Reaction orders of an electrode reaction at fixed potential, at fixed overpotential and on the RHE scale

1. Conventions and result

A platinum contact film is wetted by an acidic aqueous rinse containing dissolved oxygen. The overall electrode reaction, written as a reduction, is

O₂ + 4 H⁺ + 4 e⁻ → 2 H₂O.

The derivations treat a general reduction that consumes n electrons. The coefficient s_i is positive for a species consumed by the reduction and negative for a species it produces. For the reaction above, n = 4, s(O₂) = 1, s(H⁺) = 4 and s(H₂O) = −2.

The symbol c_i denotes the dimensionless activity of species i at the reaction plane. For oxygen it is the partial pressure in equilibrium with the solution, divided by the standard pressure of 100 kPa. For protons, c_H = 10^(−pH). Temperature is fixed, and E is the electrode potential against the standard hydrogen electrode (SHE) at the same temperature, free of ohmic and liquid-junction contributions. The equilibrium potential is

Eeq = E⁰ + (RT/nF) Σ s_i ln c_i.

The partial current densities j_a (anodic) and j_c (cathodic) are both positive, and the net current density is j = j_a − j_c. At equilibrium j_a = j_c = j₀, the exchange current density. The overpotential is η = E − Eeq.

Orders and transfer coefficients are logarithmic derivatives:

p_ic = (∂ ln j_c/∂ ln c_i) at fixed E,
p_ia = (∂ ln j_a/∂ ln c_i) at fixed E,
α_c = −(RT/F) ∂ ln j_c/∂E,
α_a = (RT/F) ∂ ln j_a/∂E.

In each derivative with respect to c_i the other activities are held fixed; in each derivative with respect to E all activities are held fixed. The stoichiometric number ν counts how often the rate-determining step occurs when the overall reaction occurs once.

The reversible hydrogen electrode (RHE) is a hydrogen electrode in the same electrolyte, with hydrogen at unit activity. Its potential against the SHE is (RT/F) ln c_H, so the potential on the RHE scale is

U = E − (RT/F) ln c_H.

The result to be derived has four parts:

(a) α_a + α_c = n/ν and p_ic − p_ia = s_i/ν.

(b) d ln j₀/d ln c_i = p_ic − α_c s_i/n = p_ia + α_a s_i/n.

(c) At fixed overpotential, the order of either partial current is given by the same expressions, p_ic − α_c s_i/n = p_ia + α_a s_i/n.

(d) At fixed U, the cathodic proton order is p_Hc − α_c, and the anodic proton order is p_Ha + α_a.

2. First derivation: affinity and the chain rule

This route uses thermodynamics and the derivatives defined above. It needs no list of elementary steps.

Step 1. The ratio of the partial currents. The affinity of the overall reduction, minus its Gibbs energy change per mole with the electrical work included, is

A = −nF(E − Eeq).

It is the sum of the affinities of the elementary steps, each multiplied by its stoichiometric number. If every step except the rate-determining one is in equilibrium, the other affinities vanish. The rate-determining step then has the affinity A/ν.

The forward and backward rates of an elementary step have the ratio exp(affinity/RT). Each forward or backward act of the rate-determining step is accompanied by the passage of n/ν electrons, so both partial currents are obtained from the two rates with the same factor nF/ν. Hence

ln(j_c/j_a) = −(nF/νRT)(E − Eeq).   (1)

Step 2. Differentiation with respect to E. At fixed activities Eeq is constant. The left side of (1) has the derivative −(F/RT)(α_c + α_a), and the right side has the derivative −nF/(νRT). Therefore

α_a + α_c = n/ν.   (2)

Step 3. Differentiation with respect to ln c_i. At fixed E the left side of (1) gives p_ic − p_ia. On the right side Eeq alone varies, with ∂Eeq/∂ ln c_i = RT s_i/(nF). Therefore

p_ic − p_ia = (nF/νRT)(RT s_i/nF) = s_i/ν.   (3)

Equations (2) and (3) are part (a).

Step 4. The exchange current. It is the cathodic partial current evaluated at a potential that itself depends on composition: j₀ = j_c(Eeq, c). The chain rule gives

d ln j₀/d ln c_i = p_ic + (∂ ln j_c/∂E)(∂Eeq/∂ ln c_i)
= p_ic − (α_c F/RT)(RT s_i/nF)
= p_ic − α_c s_i/n.   (4)

The same steps applied to j₀ = j_a(Eeq, c) give

d ln j₀/d ln c_i = p_ia + α_a s_i/n.   (5)

The difference between the right sides of (4) and (5) is s_i/ν − (α_a + α_c)s_i/n, which vanishes by (2). This is part (b).

Step 5. Fixed overpotential. Now E = Eeq + η with η constant, so E changes with composition at the same rate as Eeq. The chain rule again gives p_ic − α_c s_i/n for j_c and p_ia + α_a s_i/n for j_a, with all coefficients evaluated at the potential Eeq + η. The two orders are equal by (2) and (3), which proves part (c). If the coefficients do not depend on potential, both orders equal the order of j₀.

Step 6. The RHE scale. At fixed U the potential is E = U + (RT/F) ln c_H, so ∂E/∂ ln c_H = RT/F. Hence

(∂ ln j_c/∂ ln c_H) at fixed U = p_Hc − (α_c F/RT)(RT/F) = p_Hc − α_c.   (6)

For the anodic current the second term is +α_a. This is part (d). For a species other than H⁺, varied at fixed c_H, the potential E stays constant when U does, and the order on the RHE scale is the order on the SHE scale.

3. Second derivation: mass action with the electron as a reactant

This route starts from elementary steps. The Nernst equation is not put in; its dependence on composition comes out.

Step 1. The mechanism. Define x = exp(−FE/RT). An equilibrated step that consumes one electron contributes one factor x to its law of mass action. For one act of the rate-determining step, the mechanism is grouped as

Σ a_i S_i + m e⁻ ⇌ X   (equilibrium),
X + r e⁻ → Y   (rate-determining),
Y + q e⁻ ⇌ Σ b_i S_i   (equilibrium).

Here S_i are the species of the overall reaction. X and Y stand for the collections of particles that enter and leave the rate-determining step, and [X] and [Y] are the products of their activities. A negative b_i means that species i is consumed after the rate-determining step. Since ν such acts make up one overall reaction, conservation requires

a_i − b_i = s_i/ν and m + r + q = n/ν.   (7)

Step 2. The partial currents. With equilibrium constants K₁ and K₂ for the first and third lines,

[X] = K₁ x^m Π c_i^(a_i),
[Y] = K₂⁻¹ x^(−q) Π c_i^(b_i).

Let β be the symmetry factor of the rate-determining step. Its forward rate is k_f [X] x^(rβ), and its backward rate is k_b [Y] x^(−r(1−β)). Multiplication by nF/ν gives

j_c = G x^(α_c) Π c_i^(a_i), with α_c = m + rβ,   (8)
j_a = H x^(−α_a) Π c_i^(b_i), with α_a = q + r(1 − β).   (9)

The constants G and H contain the rate and equilibrium constants. Comparison with the definitions of the orders shows that p_ic = a_i and p_ia = b_i. By (7), p_ic − p_ia = s_i/ν. The transfer coefficients add up to m + q + r = n/ν. This is part (a), obtained by counting particles.

Step 3. Elimination of the potential. Raise (8) to the power α_a and (9) to the power α_c, and multiply. The powers of x cancel:

j_c^(α_a) j_a^(α_c) = G^(α_a) H^(α_c) Π c_i^(α_a a_i + α_c b_i).

At equilibrium both partial currents equal j₀, and the left side becomes j₀^(α_a + α_c). Therefore

j₀ = G^(α_a ν/n) H^(α_c ν/n) Π c_i^(ω_i),
ω_i = (α_a a_i + α_c b_i)/(α_a + α_c).   (10)

The order of the exchange current is thus a weighted mean of the cathodic and anodic orders. Substituting b_i = a_i − s_i/ν gives

ω_i = a_i − α_c (s_i/ν)/(n/ν) = p_ic − α_c s_i/n.

Substituting a_i = b_i + s_i/ν instead gives ω_i = p_ia + α_a s_i/n. This is part (b).

Step 4. The equilibrium potential. Setting (8) equal to (9) gives x_eq^(n/ν) = (H/G) Π c_i^(−s_i/ν). Taking the logarithm,

Eeq = (νRT/nF) ln(G/H) + (RT/nF) Σ s_i ln c_i.

The first term does not depend on composition and is identified with E⁰.

Step 5. Fixed overpotential. Write x = x_eq z with z = exp(−Fη/RT). Equations (8) and (9) become j_c = j₀ z^(α_c) and j_a = j₀ z^(−α_a). At fixed η the factor z is constant, so both partial currents have the order ω_i. This is part (c).

Step 6. The RHE scale. For the reference reaction H⁺ + e⁻ ⇌ ½ H₂ with hydrogen at unit activity, mass action on the SHE scale reads c_H x_R = 1, where x_R is the value of x at the reference electrode. The potential U is measured from that electrode, so x/x_R = w with w = exp(−FU/RT). Hence x = w/c_H: at fixed U, each factor x carries a factor 1/c_H. Insertion into (8) and (9) gives

j_c ∝ w^(α_c) c_H^(p_Hc − α_c),
j_a ∝ w^(−α_a) c_H^(p_Ha + α_a).

This is part (d).

4. What each route assumes

Both routes assume one rate-determining step, with all other steps in equilibrium, at fixed temperature. Both refer to activities at the reaction plane, so concentration gradients have to be accounted for before the orders are evaluated.

The first route assumes the Nernst equation and the ratio exp(affinity/RT) for the rates of the rate-determining step. It does not assume power laws: its orders and transfer coefficients are local derivatives and may vary with potential and composition.

The second route assumes mass action for every step, with rate and equilibrium constants that do not depend on composition. It takes adsorbed intermediates as dilute, so that the fraction of free sites is constant and the activity of an intermediate is proportional to its coverage. It places charged intermediates at the potential of the solution, so that each electron transferred in equilibrium contributes a full factor x. It also takes β as constant. In return it yields the values of the orders and transfer coefficients.

5. Oxygen reduction: four model mechanisms

The following mechanisms are assumed models for the platinum film, each with an assumed symmetry factor β = 0.5. The activity of water is held fixed.

Model A: O₂ + H⁺ + e⁻ → HO₂(ads) is rate-determining, followed by HO₂(ads) + 3 H⁺ + 3 e⁻ ⇌ 2 H₂O.

Model B: O₂ + e⁻ → O₂⁻(ads) is rate-determining, followed by O₂⁻(ads) + 4 H⁺ + 3 e⁻ ⇌ 2 H₂O.

Model C: O₂ + H⁺ + e⁻ ⇌ HO₂(ads) is in equilibrium, HO₂(ads) + e⁻ → HO₂⁻(ads) is rate-determining, followed by HO₂⁻(ads) + 3 H⁺ + 2 e⁻ ⇌ 2 H₂O.

Model D: O₂ ⇌ 2 O(ads) is in equilibrium, O(ads) + H⁺ + e⁻ → OH(ads) is rate-determining, followed by OH(ads) + H⁺ + e⁻ ⇌ H₂O.

The equilibrated lines are sums of elementary steps. In models A to C the rate-determining step occurs once per oxygen molecule; in model D it occurs twice. Counting particles as in (7) to (9) gives the transfer coefficients and proton orders:

Model | ν | α_c | α_a | p_Hc | p_Ha | cathodic H⁺ order at fixed U
A | 1 | 0.5 | 3.5 | 1 | −3 | 0.5
B | 1 | 0.5 | 3.5 | 0 | −4 | -0.5
C | 1 | 1.5 | 2.5 | 1 | −3 | -0.5
D | 2 | 0.5 | 1.5 | 1 | −1 | 0.5

The oxygen orders of the cathodic current are:

Model | at fixed E or fixed U | at fixed η
A | 1 | 0.875
B | 1 | 0.875
C | 1 | 0.625
D | 1/2 | 0.375

Models B and C have the same proton order on the RHE scale, −β, although their orders on the SHE scale are 0 and 1. The proton order on the RHE scale therefore does not distinguish these two models; the transfer coefficient does.

For this overall reaction s(H⁺) = n, and the equilibrium potential on the RHE scale is

Ueq = Eeq − (RT/F) ln c_H = E⁰ + (RT/4F)(ln c_O − 2 ln c_w),

where c_O and c_w are the activities of oxygen and water. It does not depend on pH. At fixed c_O and c_w, holding U fixed is the same as holding η fixed, and the proton orders under the two conditions coincide. For oxygen they differ by α_c/4, because Ueq depends on c_O.

Change of pH. Let the temperature be 298.15 K and raise the pH from 1 to 3 at fixed oxygen pressure. In model A the cathodic current at fixed E is multiplied by 0.0100. At fixed U the potential E falls by 118 mV, which multiplies the current by a further factor of 10.0. The total factor at fixed U is 0.100. In model B the current at fixed E does not change, while at fixed U it is multiplied by 10.0. Thus the same change of pH lowers the current at fixed U in model A and raises it in model B.

The cathodic current, relative to its value at pH 1, is plotted on a logarithmic scale against pH for models A and B, at fixed E and at fixed U, with β = 0.5, a temperature of 298.15 K and constant activities of oxygen and water. Going from fixed E to fixed U tilts both lines upward by the same slope: the fall in model A becomes less steep, and the horizontal line of model B becomes a rise.

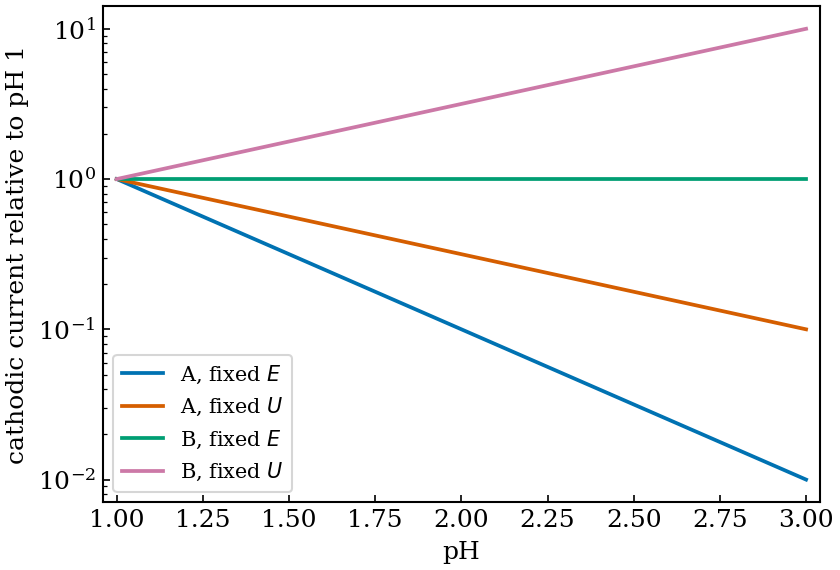

Change of oxygen pressure. Let the oxygen pressure rise from 20 kPa to 100 kPa at fixed pH. In model A the cathodic current at fixed E is multiplied by 5.00. The equilibrium potential rises by 10.3 mV. If η is held fixed, E rises by the same amount, and the current is multiplied by 4.09 instead. The smaller factor corresponds to the order 1 − β/4.